# Bending of a line between unequal wet gaps: limits and scaling

## Model and leading deflection

I take a periodic array of long lines of width $w$ and height $H$, clamped to a rigid base, with gaps alternating between $s_1$ and $s_2>s_1$. Each line is a linear elastic Euler–Bernoulli beam in plane strain with small slopes. With Young's modulus $E$ and Poisson ratio $\nu$, its modulus is $E'=E/(1-\nu^2)$ and its bending stiffness is $D=E'w^3/12$.

Each gap holds a separate body of liquid of surface tension $\gamma$. Its meniscus meets the top edges at the contact angle $\theta$, measured through the liquid, with $\theta<\pi/2$ unless stated. I omit gravity and axial loads, and I begin with vertical walls in the meniscus geometry. The tip deflection $\delta$ counts positive toward the narrower gap.

By Laplace's law the pressure in gap $i$ lies $2\gamma\cos\theta/s_i$ below ambient. The contact lines pull normal to the two faces with $\gamma\sin\theta$ each, and these pulls cancel. The net load is the uniform pressure

$$q=2\gamma\cos\theta\left(\frac1{s_1}-\frac1{s_2}\right).$$

A unit force per length at height $z$ produces the curvature $(z-\zeta)/D$ at heights $\zeta<z$. Integration gives the tip slope $z^2/2D$ and the tip deflection $g(z)=z^2(3H-z)/6D$. Summing over the load, with the gaps at their undeformed widths, I get

$$\delta_0=\frac{qH^4}{8D}=\frac{3\gamma\cos\theta\,H^4}{E'w^3}\left(\frac1{s_1}-\frac1{s_2}\right).$$

For any uniform load the tip slope is $\varphi=qH^3/6D=4\delta/3H$.

My example is a model resist line with $w$ = 40 nm drying from water. I assume $H$ = 120 nm, $s_1$ = 36 nm, $s_2$ = 44 nm, $E$ = 3 GPa, $\nu$ = 0.35, $\gamma$ = 0.07 N/m and $\theta$ = 60°, so all numbers below belong to this model. They give $q$ = 0.354 MPa and $\delta_0$ = 0.503 nm.

## Dimensionless groups

I define the mean gap $s=(s_1+s_2)/2$, the asymmetry $\varepsilon=(s_2-s_1)/2s$ and the aspect ratio $A=H/w$. Dimensional analysis makes $\delta/s$ a function of six groups: $\gamma/E'w$, $A$, $s/w$, $\varepsilon$, $\theta$ and $\nu$.

The beam equation reduces these to two. Neighbouring lines bend as mirror images, so the gaps at the menisci become $s_1-2\delta=s(1-x)$ and $s_2+2\delta=s(1+x)$, with $x=\varepsilon+2\delta/s$. Putting these widths into the load gives

$$x-\varepsilon=\frac{Kx}{1-x^2},\qquad K=\frac{\gamma\cos\theta\,H^4}{Ds^2}=\frac{12\,\ell\,w\,A^4}{s^2},\qquad \ell=\frac{\gamma\cos\theta}{E'}. \tag{1}$$

In these variables $\delta_0=sK\varepsilon/[2(1-\varepsilon^2)]$. The example has $\ell$ = 0.0102 nm, $\varepsilon$ = 0.10 and $K$ = 0.249.

## Small and large capillary load

**Small $K$.** Expanding the right side of (1) about $x=\varepsilon$ gives

$$\frac{\delta}{\delta_0}=1+F+O(K^2),\qquad F=K\,\frac{1+\varepsilon^2}{(1-\varepsilon^2)^2}.$$

The gap feedback $F$ grows as $H^4$ and reaches $1/10$ at a height of 94.8 nm. At my assumed height $F$ = 0.256, and the root of (1) on the branch starting at $K=0$ gives $\delta$ = 0.679 nm.

**Large positive $K$.** I rewrite (1) as $\varepsilon=x-Kx/(1-x^2)$. For $K>0$ the right side is concave on $0<x<1$ and falls as $K$ rises. The branch ends in a fold when the maximum of that side has dropped to $\varepsilon$. Setting the derivative to zero gives the fold in terms of its position $x_c$:

$$K_c=\frac{(1-x_c^2)^2}{1+x_c^2},\qquad \varepsilon=\frac{2x_c^3}{1+x_c^2}. \tag{2}$$

For $K>K_c$ no equilibrium exists with $0<x<1$, and I call this collapse.

**Large negative $K$.** For $\theta>\pi/2$ the load reverses. Expanding (1) in $x$ gives

$$x\simeq\frac{\varepsilon}{1-K}+\frac{K\varepsilon^3}{(1-K)^4}.$$

As $K\to-\infty$ the deflection saturates at $\delta\simeq-\tfrac14(s_2-s_1)(1-1/|K|)$, which tends to equalise the gaps. For small $\varepsilon$ the crossover from linear growth to saturation lies at $|K|=1$.

## Small and large asymmetry

**Nearly equal gaps.** With $t=(\varepsilon/2)^{1/3}$, equation (2) gives $x_c\simeq t+t^3/3$ and $K_c\simeq1-3x_c^2+4x_c^4$. Hence

$$K_c=1-3t^2+2t^4+O(t^6).$$

The threshold therefore falls from unity as $\varepsilon^{2/3}$, with infinite initial slope, while $\delta_0$ starts linearly in $\varepsilon$.

**One gap much narrower.** I put $\eta=1-\varepsilon=s_1/s$ and $y=1-x_c$. Equation (2) gives $\eta\simeq2y-y^2/2$ and $K_c=2y^2+O(y^4)$, so

$$K_c=\frac{\eta^2}{2}\left[1+\frac{\eta}{4}+O(\eta^2)\right].$$

At leading order the wide gap drops out: collapse occurs at $H^4=w^3s_1^2/24\ell$, when the narrow gap has closed to half its width. The feedback $F$ at the fold tends to $1/4$ in this limit and to $1$ for $\varepsilon\to0$.

The two truncated series cross at $\varepsilon$ = 0.40, where both lie 6.8 % below the value from (2). I take this as the crossover between the regimes.

How much of the range of asymmetry does each series cover? The plot compares both with the threshold $K_c$ from (2), which depends on $\varepsilon$ alone and falls steeply from unity at equal gaps to zero as the narrow gap vanishes. Each series follows it closely on its own side of $\varepsilon$ = 0.40 but fails on the other, where the series for nearly equal gaps eventually turns negative and the narrow-gap series misses the steep rise to $K_c=1$.

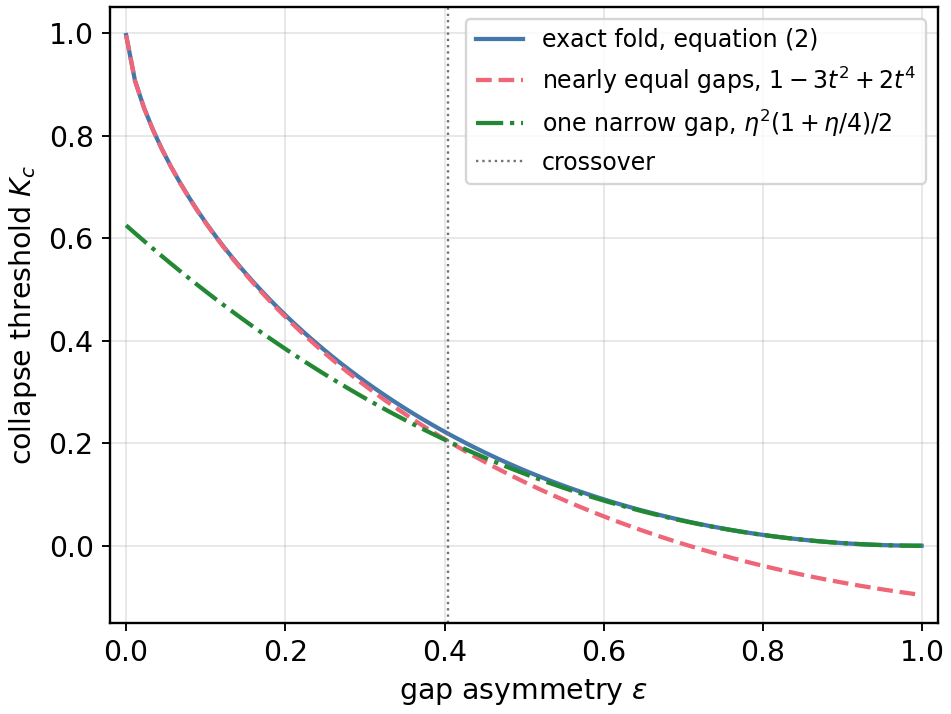

Solving $K=K_c$ for the aspect ratio gives

$$A_c=\left(\frac{K_c\,s^2}{12\,\ell\,w}\right)^{1/4},\qquad H_c=A_cw.$$

At the example's width, mean gap and material parameters I find:

| $\varepsilon$ | $K_c$ | $H_c$ (nm) | $\delta$ at the fold (nm) |
|---|---|---|---|
| 0 | 1 | 170 | 0 |
| 0.01 | 0.914 | 166 | 3.25 |
| 0.10 | 0.631 | 151 | 5.72 |
| 0.3 | 0.320 | 128 | 5.73 |
| 0.6 | 0.0904 | 93.2 | 3.72 |

The largest tip slope among these rows is 0.060, so the folds lie within the small-slope premise. At fixed $s/w$ and $\varepsilon$, $A_c\propto(w/\ell)^{1/4}$. Halving the width and both gaps lowers $A_c$ from 3.79 to 3.18.

## Tall and short lines

To add shear I use a Timoshenko beam with shear modulus $G=E'(1-\nu)/2$ and an assumed shear coefficient $\kappa=5/6$. The shear force $q(H-z)$ adds $qH^2/2\kappa Gw$ to the tip deflection, so

$$\delta=\frac{qH^4}{8D}\left(1+\frac{A_s^2}{A^2}\right),\qquad A_s^2=\frac{2}{3\kappa(1-\nu)}. \tag{3}$$

For $A\gg A_s$ the deflection scales as $H^4/w^3$, with relative correction $A_s^2/A^2$. For $A\ll A_s$ this beam model gives $H^2/w$, with relative correction $A^2/A_s^2$. The crossover is $A_s$ = 1.11, and shear adds 14 % in the example.

The load stays uniform, so (1) and (2) hold with $K$ multiplied by $1+A_s^2/A^2$. Collapse then requires $A^4+A_s^2A^2=A_c^4$, or $A\simeq A_c(1-A_s^2/4A_c^2)$ for $A_c\gg A_s$. The root of the quartic lowers the example's collapse height from 151 nm to 148 nm.

## Contact angle and wall tilt

For small $\theta$, $\delta_0$ varies as $1-\theta^2/2$. Near $\pi/2$ it vanishes linearly in $\pi/2-\theta$, and the vertical-wall $H_c$ diverges as $(\cos\theta)^{-1/4}$.

I now let the walls tilt in the meniscus geometry. The narrow gap converges upward and the wide gap diverges, so

$$q=2\gamma\left[\frac{\cos(\theta-\varphi)}{s_1-2\delta}-\frac{\cos(\theta+\varphi)}{s_2+2\delta}\right]. \tag{4}$$

Linearising in $\delta$, without shear, gives

$$(1-F-T)\,\delta=\delta_0,\qquad T=\frac{2\gamma\sin\theta\,H^3}{3Ds(1-\varepsilon^2)}.$$

The tilt feedback $T$ is 0.0967 in the example. It overtakes $F$ at

$$\tan\theta_\times=\frac{3H}{2s}\,\frac{1+\varepsilon^2}{1-\varepsilon^2},$$

which here means $\theta_\times$ = 77.7°. At $\theta=\pi/2$ both $\delta_0$ and $F$ vanish, but the straight line still loses its restoring stiffness at $T=1$. Tilt thus replaces the divergent height by a finite threshold, 249 nm for my parameters.

Solving (3) and (4) together, with $\varphi=qH^3/6D$, combines gap feedback, shear and tilt. For the example this gives $\delta$ = 0.943 nm, or 1.88 times $\delta_0$.

## Unequal liquid levels

I return to pure bending with undeformed gaps and lower the level in the wide gap by $\Lambda H$, keeping the narrow gap full. The wide side loses suction over that interval, and its contact line moves down:

$$\delta-\delta_0=\frac{2\gamma\cos\theta}{s_2}\int_{H(1-\Lambda)}^{H}g\,dz+\gamma\sin\theta\,\big[g(H)-g(H-\Lambda H)\big].$$

With $g(H)=H^3/3D$ and $g'(H)=H^2/2D$, the small-$\Lambda$ form is

$$\delta-\delta_0=\frac{2\gamma\cos\theta\,H^4}{3Ds_2}\left(1+\frac{3s_2\tan\theta}{4H}\right)\Lambda+O(\Lambda^2).$$

This linear term equals $\delta_0$ at

$$\Lambda_\times=\frac{3(s_2-s_1)}{8s_1\,[1+3s_2\tan\theta/4H]}.$$

In the example, a level difference of 6.8 nm therefore bends the line, to first order, as much as the gap difference of 8.0 nm does.

In the opposite limit, $\Lambda\to1$, the wide gap is empty and

$$\delta=\frac{\gamma\cos\theta\,H^4}{4Ds_1}+\frac{\gamma\sin\theta\,H^3}{3D}.$$

At undeformed gaps this is 4.68 nm, or 9.3 times the deflection with both gaps full.